# Thermal runaway current of an electrothermal beam

**Student:** My claim is that a current-driven beam whose resistance rises with temperature has a current density above which no steady temperature exists. But the heat equation is linear, and a linear equation normally has a solution. So where would the steady state go?

**Lecturer:** We need a heat balance before we can answer. The beam runs from $x=0$ to $x=L$ with uniform cross-section $A$. Let $T(x)$ be the temperature rise above the anchors, so $T(0)=T(L)=0$. The surroundings are at the anchor temperature. The resistivity is $r_0(1+bT)$ with $r_0>0$ and $b>0$, the thermal conductivity is $k>0$, and the side-loss conductance per unit length is $G\ge 0$. All four are constants. A source holds the current density at a uniform value $J>0$. Temperature varies along $x$ alone, and Joule heating is the sole heat source.

## Problem 1: The heat balance

*Find the equation for a steady temperature rise.*

**Solution.**

**Lecturer:** Take a slice of length $dx$. Conduction brings in a net power $kAT''\,dx$, the sides lose $GT\,dx$, and the current supplies $J^2r_0(1+bT)A\,dx$. In steady state the sum vanishes. Dividing by $A\,dx$ gives

$$kT''-\frac{G}{A}T+J^2r_0(1+bT)=0 .$$

**Student:** The heating term contains $T$ itself. Isn't that already runaway?

**Lecturer:** It is feedback. The term $J^2r_0bT$ adds heat where the beam is hot, while the side loss and conduction to the anchors remove it. We have to weigh all three over the whole beam.

## Problem 2: One number for the whole beam

*Define the sine-weighted rise*

$$M=\frac1L\int_0^L T\sin\frac{\pi x}{L}\,dx .$$

*Show that every steady state obeys*

$$b\,(J_c^2-J^2)\,M=\frac{2J^2}{\pi},\qquad J_c^2=\frac{k\pi^2/L^2+G/A}{r_0b}.$$

**Solution.**

**Student:** Why a sine? It looks pulled from a hat.

**Lecturer:** It vanishes at both anchors, and its second derivative is a multiple of itself. Integrate the conduction term by parts twice. The boundary terms vanish because both $T$ and the sine are zero at the ends, so

$$\frac1L\int_0^L T''\sin\frac{\pi x}{L}\,dx=-\frac{\pi^2}{L^2}M .$$

The constant part of the heating needs the average of the sine, which is $2/\pi$. The weighted heat balance is therefore

$$\left(J^2r_0b-\frac{k\pi^2}{L^2}-\frac GA\right)M+\frac{2J^2r_0}{\pi}=0 .$$

By the definition of $J_c$, the bracket equals $r_0b(J^2-J_c^2)$. Dividing by $r_0$ and rearranging gives the stated relation.

**Student:** Then for $J>J_c$ I just get a negative $M$. That is still a solution.

**Lecturer:** It solves the equation. Now ask whether it can describe a conductor.

## Problem 3: No steady state at or above $J_c$

*Show that for $J\ge J_c$ there is no steady state whose resistivity is positive everywhere.*

**Solution.**

**Lecturer:** Suppose there is one, so $1+bT>0$ along the beam. I first show that $T>0$ between the anchors. If this failed, $T$ would have a minimum at some interior point with $T\le0$. There $T''\ge0$ and $-GT/A\ge0$, while the Joule term is strictly positive. The three terms could not sum to zero. Hence $T>0$ in the interior.

The sine is positive there too, so $M>0$. For $J\ge J_c$ the left side of the relation in Problem 2 is then zero or negative, while its right side is positive. This contradiction rules out the steady state.

**Student:** But I can write down a solution above $J_c$. Without side loss, I get

$$1+bT=\frac{\cos[\theta(x/L-1/2)]}{\cos(\theta/2)},\qquad \theta=\pi\frac{J}{J_c}.$$

**Lecturer:** Put in $J/J_c=1.2$ and look at the centre. Your formula gives $1+bT=1/\cos(\theta/2)=-3.24$. The resistivity is negative, so the supposed heater absorbs heat there. The formula satisfies the differential equation but violates the premise that the beam is a resistor.

**Student:** So the steady state doesn't vanish from the mathematics. It leaves the set of physical temperatures.

**Lecturer:** For currents above $J_c$ at which a mathematical solution exists, yes. At $J=J_c$ itself even the mathematical solution is missing, because the relation would read $0=2J_c^2/\pi$.

## Problem 4: A steady state at every current below $J_c$

*Show that $J_c$ is a sharp threshold, and find the profile below it.*

**Solution.**

**Student:** I would have put the threshold lower. Once $J^2r_0b$ exceeds $G/A$, each slice gains more extra heat per kelvin than its sides can remove.

**Lecturer:** Your criterion leaves out the anchors. Define

$$\lambda=\frac{L^2}{k}\left(J^2r_0b-\frac GA\right),\qquad u=\frac xL .$$

The balance becomes

$$\frac{d^2T}{du^2}+\lambda T=-\frac{J^2r_0L^2}{k},$$

and $J<J_c$ means $\lambda<\pi^2$. Your criterion is $\lambda=0$. There the solution is a finite parabola,

$$T=\frac{J^2r_0L^2}{2k}\,u(1-u).$$

For $0<\lambda<\pi^2$, set $\theta=\sqrt\lambda$. Then

$$T=\frac{J^2r_0L^2}{k\theta^2}\left[\frac{\cos[\theta(u-1/2)]}{\cos(\theta/2)}-1\right].$$

Since $\theta/2<\pi/2$, the denominator is positive. Between the anchors the numerator is larger than the denominator, so $T>0$.

For $\lambda<0$, set $\eta=\sqrt{-\lambda}$. Then

$$T=\frac{J^2r_0L^2}{k\eta^2}\left[1-\frac{\cosh[\eta(u-1/2)]}{\cosh(\eta/2)}\right],$$

which is positive as well.

**Student:** Could a second steady state hide beside this one?

**Lecturer:** The difference $D$ of two steady states would obey $D''+\lambda D=0$ in $u$ and vanish at both ends. A nonzero $D$ requires $\lambda=n^2\pi^2$ with $n=1,2,\dots$, and we have $\lambda<\pi^2$. So there is exactly one steady state for each $J<J_c$.

For $0<\lambda<\pi^2$, its centre and mean rises are

$$T_{\rm mid}=\frac{J^2r_0L^2}{k\theta^2}\left[\frac1{\cos(\theta/2)}-1\right],\qquad
\bar T=\frac{J^2r_0L^2}{k\theta^2}\left[\frac{\tan(\theta/2)}{\theta/2}-1\right].$$

Both grow without bound as $\theta\to\pi$ from below, that is, as $J\to J_c$.

## Problem 5: What the beam does instead

*Let the heat capacity per volume be a constant $c$. Show that a beam starting with $T\ge0$ heats without bound when $J\ge J_c$, but settles when $J<J_c$.*

**Solution.**

**Student:** "No steady state" could also mean that the temperature oscillates.

**Lecturer:** Put $c\,\partial T/\partial t$ on the right of the heat balance and repeat the sine weighting:

$$c\frac{dM}{dt}=r_0b(J^2-J_c^2)M+\frac{2r_0J^2}{\pi}.$$

At $J=J_c$, $M$ rises linearly in time. For $J>J_c$, define

$$\sigma=\frac{r_0b(J^2-J_c^2)}c,\qquad M_*=\frac{2J^2}{\pi b(J^2-J_c^2)} .$$

Then $dM/dt=\sigma(M+M_*)$, and from a starting value $M_0$

$$M(t)=(M_0+M_*)e^{\sigma t}-M_* .$$

Because $T\ge0$ at the start, $M_0\ge0$, and $M$ grows without bound. The largest rise on the beam is at least $\pi M/2$, so it grows without bound too. That excludes an oscillation between fixed limits.

**Student:** And below $J_c$?

**Lecturer:** Expand the deviation from the steady state in $\sin(n\pi x/L)$. Each term changes at the rate

$$\sigma_n=\frac1c\left(J^2r_0b-\frac GA-\frac{kn^2\pi^2}{L^2}\right).$$

For $J<J_c$ the rate with $n=1$ is negative, and the higher ones are more negative. Every deviation decays.

## Problem 6: A Lorentz-drive conductor in helium

*A gold conductor is suspended in helium process gas above a substrate. Its length is 200 µm, its width 4 µm, its thickness 1 µm, and the gas gap beneath it 2 µm. Anchors and substrate are at 293 K. A direct current of 120 mA flows in a field of 0.5 T normal to the substrate. Find the runaway current, the temperature rise, the Lorentz force per length and the thermal elongation.*

*The model uses assumed transport parameters: $r_0=25$ nΩ m, $b=0.0035$ K⁻¹, $k=300$ W/(m K), and a gas conductivity $k_g=0.15$ W/(m K). One anchor slides along the axis without axial force and stays at the anchor temperature. Heat leaves the sides solely by conduction straight down through the gas.*

**Solution.**

**Student:** Where does $G$ come from?

**Lecturer:** A gas layer of height $g$ under a strip of width $w$ carries the power $k_gwT/g$ per unit length. So

$$G=\frac{k_gw}{g}=0.300\ \mathrm{W/(m\,K)} .$$

The Lorentz force is parallel to the substrate, so it leaves the gap height unchanged. The two terms in the numerator of $J_c^2$ are

- anchors: $k\pi^2/L^2=7.40 \times 10^{10}$ W/(m³ K);
- helium: $G/A=7.50 \times 10^{10}$ W/(m³ K).

They give $J_c=41.3$ mA/µm², or a runaway current $I_c=J_cA=165$ mA.

**Student:** The drive current is below that, so a steady state exists. How hot is it?

**Lecturer:** Here $J=I/A=30$ mA/µm² and $\theta=0.707$. The formulas of Problem 4 give a centre rise of 396 K and a mean rise of 263 K.

The force per length is $IB=0.0600$ N/m. In this field, the force per length at a steady temperature stays below $I_cB=0.0825$ N/m.

For the elongation, take gold's linear expansion coefficient $\alpha=14.2$ ppm/K (compiled value at 293 K, Kaye and Laby Online, NPL) and hold it constant over the temperature rise. Then

$$\Delta L=\alpha L\bar T=0.747\ \text{µm}.$$

These results belong to the model with its assumed transport parameters.

## Problem 7: The helium is pumped out

*The current stays at 120 mA while the gas is removed at once. The assumed heat capacity per volume is $c=2.5$ J/(cm³ K). Does the conductor find a new steady state?*

**Solution.**

**Student:** It will run hotter, but the anchors still cool it. I expect a new, higher steady temperature.

**Lecturer:** Check the threshold first. With $G=0$,

$$I_{c,0}=A\frac{\pi}{L}\sqrt{\frac{k}{r_0b}}=116\ \mathrm{mA}.$$

**Student:** The drive current is above that. So the same current is steady in helium and has no steady state without it.

**Lecturer:** Correct, and Problem 5 supplies the time scale. The steady state in helium sets the starting value,

$$M_0=\frac{2J^2}{\pi b(J_c^2-J^2)}=204\ \mathrm K .$$

After the gas is gone, $\sigma$ and $M_*$ must be evaluated with the gas-free threshold $J_{c,0}=I_{c,0}/A$. This gives $\sigma=1890$ s⁻¹ and $M_*=3030$ K. The sine-weighted rise doubles after

$$t_2=\frac1\sigma\ln\frac{2M_0+M_*}{M_0+M_*}=32.3\ \text{µs}.$$

**Student:** So the current limit belongs to the conductor together with its cooling.

**Lecturer:** That is what the numerator of $J_c^2$ says: $k\pi^2/L^2$ is the anchors' part and $G/A$ the gas's part. In this model, removing the second part moves the threshold from above the drive current to below it.

The conductor length $L$ is varied in the plot of the runaway current with and without helium, while the width of 4 µm, the thickness of 1 µm, the gas gap of 2 µm and the transport parameters of Problem 6 stay fixed. Without gas the threshold falls as $1/L$, whereas in helium it falls more slowly because the gas's part does not depend on length. At $L=200$ µm the drive current of 120 mA lies between the two curves.

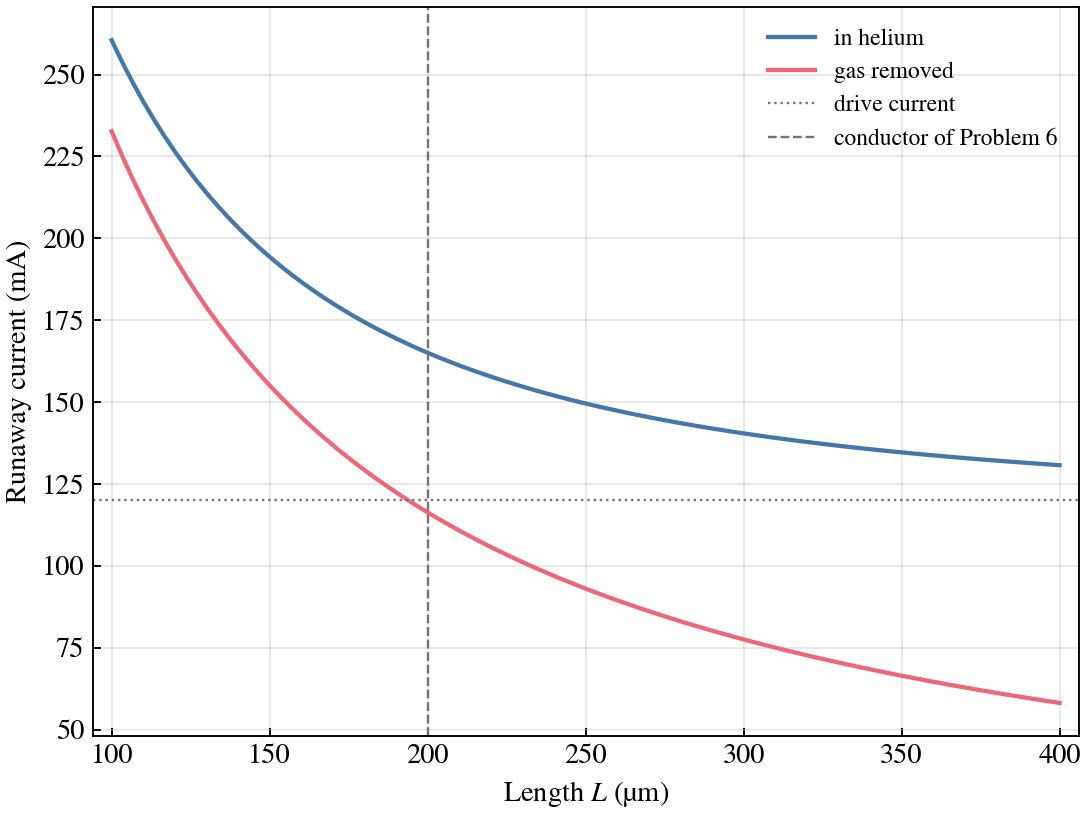

